# Where does a La/B₄C-type mirror reflect from? Effective depth from the phase slope

**Conventions and premises.** Fields vary as $e^{-i\omega t}$, light arrives at normal incidence along $+z$, and $k=\omega/c=2\pi/\lambda$ with $\lambda$ the vacuum wavelength. The stack fills $0<z<L$, has period $d$, is lossless, and has mean index $\bar n$. The media in front of it and behind it also have index $\bar n$. I hold all indices constant when the frequency changes. The index contrast is weak, and I keep its leading order.

## Problem 1. Coupled waves

The first harmonic of the index profile is
$$n(z)=\bar n+n_1\cos(2k_Bz+\theta),\qquad k_B=\pi/d,\quad n_1>0.$$
Find the equations for the slowly varying amplitudes in $E=A(z)e^{ik_Bz}+B(z)e^{-ik_Bz}$ near $\bar nk=k_B$.

**Solution.** I start from $E''+k^2n^2E=0$ and keep $n^2\simeq\bar n^2+2\bar nn_1\cos(2k_Bz+\theta)$. I drop $A''$ and $B''$ and collect the terms in $e^{ik_Bz}$:
$$2ik_BA'+(\bar n^2k^2-k_B^2)A+\bar nn_1k^2e^{i\theta}B=0.$$
The terms in $e^{-ik_Bz}$ give the partner equation, with $-2ik_BB'$ and $e^{-i\theta}A$. Near the band centre I define
$$\delta=\bar nk-k_B,\qquad \kappa=\frac{\pi n_1}{\lambda_0},\qquad \lambda_0=2\bar nd.$$
To leading order $(\bar n^2k^2-k_B^2)/(2k_B)=\delta$ and $\bar nn_1k^2/(2k_B)=\kappa$, so
$$A'=i\delta A+i\kappa e^{i\theta}B,\qquad B'=-i\delta B-i\kappa e^{-i\theta}A.$$

## Problem 2. The reflection coefficient

No wave enters from behind, so $B(L)=0$. Find $r=B(0)/A(0)$.

**Solution.** I write the pair as $(A,B)^T{}'=iM(A,B)^T$ with
$$M=\begin{pmatrix}\delta&\kappa e^{i\theta}\\-\kappa e^{-i\theta}&-\delta\end{pmatrix}.$$
Then $(iM)^2=s^2\,\mathbb 1$ with $s=\sqrt{\kappa^2-\delta^2}$, and the exponential series sums to
$$e^{iML}=\mathbb 1\cosh sL+\frac{iM}{s}\sinh sL.$$
Its second row, set to zero at $z=L$, reads
$$0=-\frac{i\kappa e^{-i\theta}}{s}\sinh(sL)\,A(0)+\left(\cosh sL-\frac{i\delta}{s}\sinh sL\right)B(0).$$
Hence
$$r=\frac{i\kappa e^{-i\theta}\sinh sL}{s\cosh sL-i\delta\sinh sL}.$$
At the band centre, $\delta=0$ and $|r|=\tanh\kappa L$.

## Problem 3. From phase slope to depth

Find the depth $z_{\rm eff}$ of a plane mirror, embedded in the index $\bar n$, whose reflection phase has the same slope at the band centre.

**Solution.** Inside the band, $|\delta|<\kappa$, the numerator of $r$ has a constant phase. The denominator supplies the rest:
$$\varphi=\frac{\pi}{2}-\theta+\arctan\!\left(\frac{\delta\tanh sL}{s}\right).$$
Since $s=\kappa+O(\delta^2)$, the slope at $\delta=0$ is
$$\left.\frac{d\varphi}{d\delta}\right|_0=\frac{\tanh\kappa L}{\kappa}.$$
A plane mirror at depth $z$ gives $\varphi=2\bar nkz+\text{const}$. Because $d\delta=\bar n\,dk$, its slope is $2z$. Equating the two,
$$\boxed{z_{\rm eff}=\frac{\tanh\kappa L}{2\kappa}}$$

I note two consequences. The starting phase $\theta$ of the profile drops out, so the choice of first layer shifts $\varphi$ but not this depth. For $\kappa L\to0$ the depth tends to $L/2$: a weakly reflecting stack acts from its middle plane.

## Problem 4. The quarter-wave stack

Layers A and B each have optical thickness $\lambda_0/4$. Find $\kappa$ and the depth for a thick stack.

**Solution.** The period and the mean index follow from the quarter-wave condition:
$$d=\frac{\lambda_0}{4}\left(\frac1{n_A}+\frac1{n_B}\right),\qquad \bar n=\frac{\lambda_0}{2d}=\frac{2n_An_B}{n_A+n_B}.$$
To leading order in $\Delta n=|n_A-n_B|$ each layer fills half the period. I put the origin at the middle of a high-index layer. The integral of the cosine over the low-index layer is minus that over the high-index layer, so
$$n_1=\frac{2\Delta n}{d}\int_{-d/4}^{d/4}\cos\frac{2\pi z}{d}\,dz=\frac{2\Delta n}{\pi}.$$
Therefore
$$\kappa=\frac{2\Delta n}{\lambda_0},\qquad z_{\rm eff}\;\xrightarrow{\;\kappa L\to\infty\;}\;\frac1{2\kappa}=\frac{\lambda_0}{4|n_A-n_B|}.$$
With $N$ periods, $L=Nd$ and $\kappa L=N\Delta n/\bar n$.

## Problem 5. A layer-by-layer control

I want a control that does not use slowly varying amplitudes. Find $r$ for $N$ quarter-wave pairs from the wave equation in each layer, with B as the first layer and $n_B>n_A$.

**Solution.** I use the continuous quantities $E$ and $F=k^{-1}dE/dz$. For a layer of index $n$, the values at its front follow from those at its back through
$$W_n=\begin{pmatrix}\cos\vartheta&-\sin\vartheta/n\\ n\sin\vartheta&\cos\vartheta\end{pmatrix},\qquad \vartheta=\frac{\pi}{2}x,\quad x=\frac{k}{k_0},\quad k_0=\frac{2\pi}{\lambda_0}.$$
The whole stack has the real matrix $P=(W_BW_A)^N$. The pair matrix has determinant 1, and near $x=1$ its trace is below $-2$. I write the trace as $-2\cosh g$ with $g>0$, and the Cayley–Hamilton theorem gives
$$P=\frac{(-1)^{N-1}}{\sinh g}\left[\sinh(Ng)\,W_BW_A+\sinh((N-1)g)\,\mathbb 1\right].$$
At the entrance $E=1+r$ and $F=i\bar n(1-r)$; at the exit $E=t$ and $F=i\bar nt$. Eliminating $t$,
$$r=\frac{P_{11}-P_{22}+i(\bar nP_{12}+P_{21}/\bar n)}{P_{11}+P_{22}+i(\bar nP_{12}-P_{21}/\bar n)}.$$
At $x=1$ the pair matrix is diagonal, with entries $-n_A/n_B$ and $-n_B/n_A$. This makes $r=-\tanh[N\ln(n_B/n_A)]$, which is real.

The plane mirror has $\varphi=2\bar nk_0xz+\text{const}$, so the depth from this calculation is
$$z_{\rm layer}=\frac{\lambda_0}{4\pi\bar n}\left.\frac{d\varphi}{dx}\right|_{x=1}.$$

## Problem 6. La/B₄C at the working wavelength

Apply the result to a lossless quarter-wave model of a La/B₄C mirror with band centre $\lambda_0=$ 6.7 nm and $N=$ 128 periods. I assume the indices $n_A=$ 0.984 for the La-like layer and $n_B=$ 0.999 for the B₄C-like layer. How deep is the effective plane, how fast does the phase turn with wavelength, and how many periods bring the depth to a fraction 0.99 of its thick-stack limit?

**Solution.** The formulas of Problems 3 and 4 give:

| Quantity | Value |
|---|---|
| Index contrast $\Delta n$ | 0.0150 |
| Period $d$ | 3.38 nm |
| Stack thickness $L$ | 433 nm |
| Coupling $\kappa$ | 4.48 µm⁻¹ |
| $\kappa L$ | 1.94 |
| Thick-stack limit $\lambda_0/(4\Delta n)$ | 112 nm |
| Effective depth $z_{\rm eff}$ | 107 nm |

The effective plane lies 31.7 periods below the entrance face. The small contrast puts it there: in the thick limit $z_{\rm eff}/d=\bar n/(2\Delta n)$, so halving $\Delta n$ at fixed $\bar n$ doubles the number of periods above the plane.

The plot below shows the effective depth against the number of periods, with $\lambda_0=$ 6.7 nm, $n_A=$ 0.984 and $n_B=$ 0.999 held fixed. With few periods the depth follows the middle plane $L/2$, and with many it levels off at the thick-stack limit. The mirror with 128 periods lies beyond the crossing of these two lines, at 0.96 of the limit.

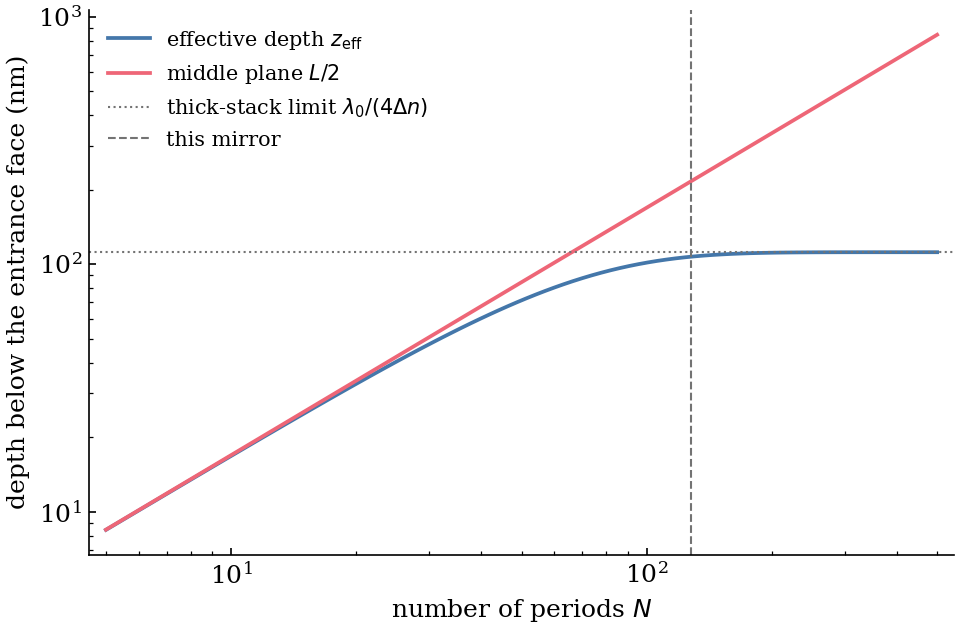

For the wavelength dependence I use $dk/d\lambda=-2\pi/\lambda^2$:
$$\left.\frac{d\varphi}{d\lambda}\right|_{\lambda_0}=-\frac{4\pi\bar nz_{\rm eff}}{\lambda_0^2},$$
which is −29.7 rad/nm here. The minus sign says that the phase falls as the wavelength grows.

The required number of periods follows from $\tanh(N\Delta n/\bar n)\ge f$, where $f$ is the chosen fraction:
$$N\ge\frac{\bar n}{\Delta n}\,\operatorname{artanh}f.$$
The smallest whole number that satisfies this is 175.

Finally, I run the control of Problem 5 with the same indices and the same $N$. I take the phase difference between $x=1$ and $x=1+\eta$, with $\eta=$ 10⁻⁶, and divide by $\eta$. The layer matrices give a depth of 107 nm. Its relative difference from $\tanh(\kappa L)/(2\kappa)$ is 7 × 10⁻⁶.

For this model, then, the phase slope at the band centre is that of a plane mirror buried 107 nm deep in a medium of index $\bar n$. The depth rests on the assumed indices and on the absence of absorption.